Kubo–Anderson relaxation function and motional narrowing

Model and result

A spin whose precession frequency fluctuates loses its average transverse polarization at a rate set by both the size and the speed of the fluctuations. Our model system is a donor electron spin S = 1/2 in silicon, coupled to a bath of paramagnetic defects at the interface with a gate oxide. Spin operators are dimensionless, frequencies are angular frequencies, and the static field defines z. The bath is represented by a classical frequency shift δ(t), which the donor does not influence:

H = ħ[ω₀ + δ(t)] S_z.

The shift is stationary, with zero mean, variance Δ² and correlation time τ:

C(s) = ⟨δ(t + s) δ(t)⟩ = Δ² exp(−|s|/τ).   (1)

Angle brackets denote the average over bath histories, including the initial state of the bath. The donor is prepared in the transverse plane at t = 0 and then precesses freely. With S₊ = S_x + iS_y and [S_z, S₊] = S₊, the Heisenberg equation is dS₊/dt = i[ω₀ + δ(t)]S₊. In the frame rotating at ω₀, each history therefore multiplies S₊ by a phase factor. The relaxation function is the average of that factor:

G(t) = ⟨exp(iφ(t))⟩,   φ(t) = ∫₀ᵗ δ(s) ds,   t ≥ 0.   (2)

The result to be derived is the Kubo–Anderson function

G(t) = exp[−Δ²F(t)],   F(t) = τ²[exp(−t/τ) − 1 + t/τ].   (3)

Route 1 obtains it from the probability distribution of the phase, taking the noise to be Gaussian. Route 2 obtains it from rate equations for individual bath spins, in the limit of many weak couplings, with no premise of Gaussian statistics.

Route 1: the distribution of the accumulated phase

Step 1. The phase is Gaussian.

Take δ(t) to be a Gaussian process, meaning that its values at any finite set of times are jointly Gaussian. A Riemann sum for φ(t) is a linear combination of such values and is thus a Gaussian variable. Because C is continuous, these sums converge in mean square, and a mean-square limit of Gaussian variables is Gaussian. The phase has zero mean, so for t > 0 its density is fixed by its variance V = ⟨φ²⟩:

P(φ) = (2πV)^(−1/2) exp[−(φ²/V)/2].

Step 2. Average the phase factor.

Define Φ(q) = ∫ P(φ) exp(iqφ) dφ, with the integral over the real line. The density obeys φP = −V dP/dφ. Differentiating under the integral and integrating by parts gives

dΦ/dq = −iV ∫ (dP/dφ) exp(iqφ) dφ = −qVΦ.

Normalization gives Φ(0) = 1, so Φ(q) = exp(−q²V/2). Setting q = 1 yields

G(t) = exp[−V(t)/2].   (4)

Step 3. Express the variance through the correlation function.

Squaring the integral for φ and averaging gives

V(t) = ∫₀ᵗ dt₁ ∫₀ᵗ dt₂ C(t₁ − t₂).

Since C is even, the two triangles t₁ > t₂ and t₁ < t₂ contribute equally. In the first, put s = t₁ − t₂. At fixed s the time t₂ runs from 0 to t − s, and the integrand does not depend on it. Hence

V(t) = 2 ∫₀ᵗ (t − s) C(s) ds.   (5)

Step 4. Insert the exponential correlation.

With equation (1), one integration by parts gives

∫₀ᵗ (t − s) exp(−s/τ) ds = τt − τ ∫₀ᵗ exp(−s/τ) ds = τt − τ²[1 − exp(−t/τ)] = F(t).   (6)

Thus V = 2Δ²F, and equation (4) becomes equation (3).

Route 2: rate equations for a bath of flipping spins

Step 1. Specify the bath.

Let the shift be a sum over N independent bath spins, δ = Σₖ δₖ. Spin k contributes +vₖ or −vₖ, with equal probabilities. It flips in either direction as a Markov process with rate w = 1/(2τ), the same for all k.

The difference between the probabilities of its two states decays at the rate 2w = 1/τ, so its correlation function is vₖ² exp(−|s|/τ). Cross correlations vanish by independence. The bath therefore reproduces equation (1), with

Δ² = Σₖ vₖ².

The total phase is a sum of independent phases φₖ, and the relaxation function of this finite bath factorizes:

G_N(t) = Πₖ fₖ(t),   fₖ(t) = ⟨exp(iφₖ(t))⟩.   (7)

Step 2. Write the equations for one spin.

Drop the index k. Let p₊(t) be the average of exp(iφ) over histories that are in the state +v at time t, multiplied by the probability of that state. Define p₋(t) likewise for −v. During a short time dt, each quantity gains the phase ±v dt, loses the fraction w dt of its weight, and receives that fraction of the other. A flip leaves the accumulated phase unchanged, so

dp₊/dt = +iv p₊ − w(p₊ − p₋),
dp₋/dt = −iv p₋ + w(p₊ − p₋),

with p₊(0) = p₋(0) = 1/2. The sum f = p₊ + p₋ is the required average. Together with the difference h = p₊ − p₋ it obeys

df/dt = iv h,   dh/dt = iv f − h/τ,   f(0) = 1,   h(0) = 0.   (8)

Step 3. Eliminate the difference.

The second equation has the solution h(t) = iv ∫₀ᵗ exp[−(t − s)/τ] f(s) ds. Insert this in the first, integrate over time, and exchange the order of the two integrals:

f(t) = 1 − v² ∫₀ᵗ K(t − s) f(s) ds,   K(u) = τ[1 − exp(−u/τ)].   (9)

The kernel K is non-negative, and its integral is

∫₀ᵗ K(u) du = τt − τ²[1 − exp(−t/τ)] = F(t).

It follows that F is non-negative and increases with t.

Step 4. Bound the single-spin function.

Histories of opposite sign are equally probable, so f is real. As an average of numbers of modulus one, it lies between −1 and 1. Equation (9) then gives

0 ≤ 1 − f(t) ≤ v²F(t).

Now write f(s) = 1 − [1 − f(s)] inside the integral of equation (9):

f(t) = 1 − v²F(t) + R(t),   R(t) = v² ∫₀ᵗ K(t − s)[1 − f(s)] ds.

Put y = v²F(t). Since 0 ≤ 1 − f(s) ≤ v²F(s) ≤ y throughout the integral, the remainder satisfies 0 ≤ R ≤ y². By Taylor's theorem, exp(−y) = 1 − y + R′ with 0 ≤ R′ ≤ y²/2. Both remainders lie between 0 and y², and therefore

|f(t) − exp[−v²F(t)]| ≤ v⁴F(t)².   (10)

Step 5. Multiply the factors.

Replace the factors fₖ in equation (7) by exp(−vₖ²F), one at a time. All other factors have modulus at most one, so each replacement changes the product by at most vₖ⁴F². The exponents add up to −Δ²F, which gives

|G_N(t) − exp[−Δ²F(t)]| ≤ [Δ²F(t)]²/N_eff,   N_eff = (Σₖ vₖ²)²/Σₖ vₖ⁴.   (11)

The effective number of bath spins, N_eff, equals N when all couplings are equal. As N_eff → ∞ at fixed Δ, τ and t, the right side vanishes and G_N tends to equation (3).

The two limits and motional narrowing

Equation (3) depends on the scaled time Δt and on one parameter, κ = Δτ.

Slow bath, κ ≫ 1. Inserting 1 − s/τ ≤ exp(−s/τ) ≤ 1 in equation (6) gives

t²/2 − t³/(6τ) ≤ F(t) ≤ t²/2.

The exponent thus differs from Δ²t²/2 by a fraction of at most t/(3τ) = Δt/(3κ). As κ → ∞ at fixed Δt,

G(t) → exp(−Δ²t²/2).   (12)

This Gaussian falls to 1/e at t = √2/Δ, independently of τ.

Fast bath, κ ≪ 1. Define 1/T₂ = Δ²τ. Equation (3) can be rearranged as

G(t) = exp(−t/T₂) exp{κ²[1 − exp(−t/τ)]}.

The second factor lies between 1 and exp(κ²) for all t ≥ 0. As κ → 0 at fixed t/T₂,

G(t) → exp(−t/T₂),   1/T₂ = Δ²τ.   (13)

Line shapes. Define the spectrum of unit area, at offset ω from ω₀, by

I(ω) = (1/π) ∫₀^∞ G(t) cos(ωt) dt.

Equation (12) transforms into the Gaussian exp(−ω²/(2Δ²))/(Δ√(2π)), whose full width at half maximum is 2Δ√(2 ln 2). Equation (13) transforms into the Lorentzian (T₂/π)/(1 + ω²T₂²), whose full width is 2/T₂ = 2Δ²τ.

The ratio of the fast-bath width to the slow-bath width is κ/√(2 ln 2). At fixed noise variance, the line of a fast bath therefore narrows in proportion to τ: this is motional narrowing. The integrand of equation (6) increases with τ, so shortening τ at fixed Δ raises G at every t > 0, between the two limits as well.

Example: a donor below an oxide interface

Assume a plane of bath spins 1/2 with density n = 4 × 10¹² cm⁻², a donor at an assumed depth d = 50 nm, and an assumed g factor g = 2 for all spins. The values that follow belong to this model. The static field is normal to the plane, and the coupling is taken to be the zz part of the dipolar interaction. A bath spin at distance r and polar angle θ then has

v = b|1 − 3cos²θ|/(2r³),   b = μ₀g²μ_B²/(4πħ),

where μ_B is the Bohr magneton and the factor 1/2 is the magnitude of the bath spin projection. Treat the plane as a uniform sheet, so that sums over spins become integrals. With u = cos θ = d/r, the number of spins in a ring is 2πnd² du/u³, and

Σₖ vₖ² = (πnb²/(2d⁴)) ∫₀¹ u³(1 − 3u²)² du = 3πnb²/(16d⁴),

Σₖ vₖ⁴ = (πnb⁴/(8d¹⁰)) ∫₀¹ u⁹(1 − 3u²)⁴ du = (99/35) πnb⁴/(32d¹⁰).

These give Δ = 2.00 × 10⁴ s⁻¹ and N_eff = (35π/88)nd² = 125. Define the decay time tₑ by Δ²F(tₑ) = 1. For four assumed correlation times, solving this equation gives:

τ = 0.001 ms:   κ = 0.0200,   tₑ = 2.49 ms,   1/(Δ²τ) = 2.49 ms
τ = 0.01 ms:   κ = 0.200,   tₑ = 0.259 ms,   1/(Δ²τ) = 0.249 ms
τ = 0.1 ms:   κ = 2.00,   tₑ = 0.0800 ms,   1/(Δ²τ) = 0.0249 ms
τ = 1 ms:   κ = 20.0,   tₑ = 0.0714 ms,   1/(Δ²τ) = 0.00249 ms

In the first row tₑ agrees with the fast-bath value T₂ to within a part in a thousand. In the last it lies 1.2 percent above the slow-bath value √2/Δ = 0.0706 ms. By equation (11), the relaxation function of the finite bath at tₑ differs from 1/e by at most 1/N_eff = 0.0080 in every row.

Solving Δ²F(tₑ) = 1 for every τ between 0.001 and 1 ms, at fixed Δ = 2.00 × 10⁴ s⁻¹, gives the decay time plotted here together with its two limits. For a slow bath tₑ levels off at √2/Δ = 0.0706 ms, while for a fast bath it follows T₂ = 1/(Δ²τ) and grows as τ is shortened, which is motional narrowing. The two regimes join smoothly around κ = 1, where τ = 0.0499 ms, and tₑ lies above both limiting values throughout.

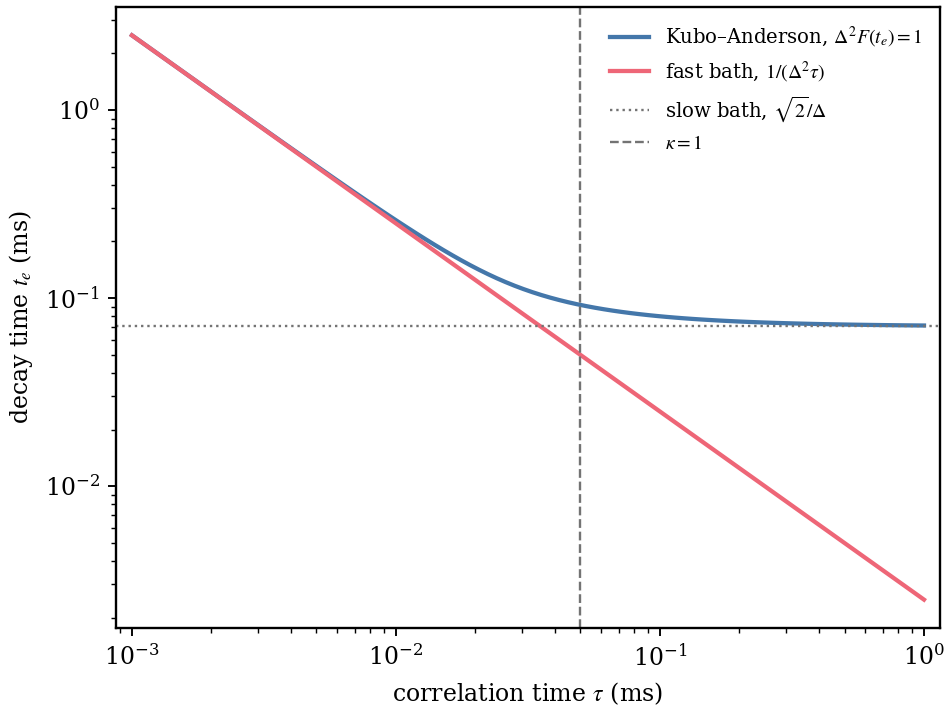

What each route assumes

Both routes assume classical, stationary noise of zero mean that is unaffected by the donor. Both take a coupling through S_z alone, which commutes with H and leaves the level populations constant. Both describe free precession averaged over the initial bath state, with no pulses after the preparation. Neither restricts the value of κ in reaching equation (3).

Route 1 assumes that the noise is jointly Gaussian at all sets of times. It needs no microscopic picture and no Markov property. The exponential form of C enters in the last step, so equations (4) and (5) hold for stationary Gaussian noise of zero mean with any continuous correlation function.

Route 2 assumes independent two-state spins with equal populations and Markov flips at a common rate. From these premises it derives the exponential correlation. It reaches equation (3) under the further condition N_eff → ∞, and it bounds the absolute error at finite N_eff. If the spins have different correlation times, equation (10) holds for each separately, and the exponent becomes −Σₖ vₖ²Fₖ(t), with Fₖ evaluated at the correlation time of spin k.

Equation (1) alone does not imply equation (3), as a bath of one spin shows. Equations (8) combine to d²f/dt² + (1/τ) df/dt + v²f = 0, with f(0) = 1 and zero initial slope. For vτ > 1/2 the solution is

f(t) = exp(−t/(2τ)) [cos Ωt + sin(Ωt)/(2τΩ)],   Ω = √(v² − 1/(4τ²)).

This bath obeys equation (1) with Δ = v, yet f is negative at t = π/Ω, whereas equation (3) is positive at all times. Route 1 excludes this case through its Gaussian premise, and route 2 through its limit of many weak couplings.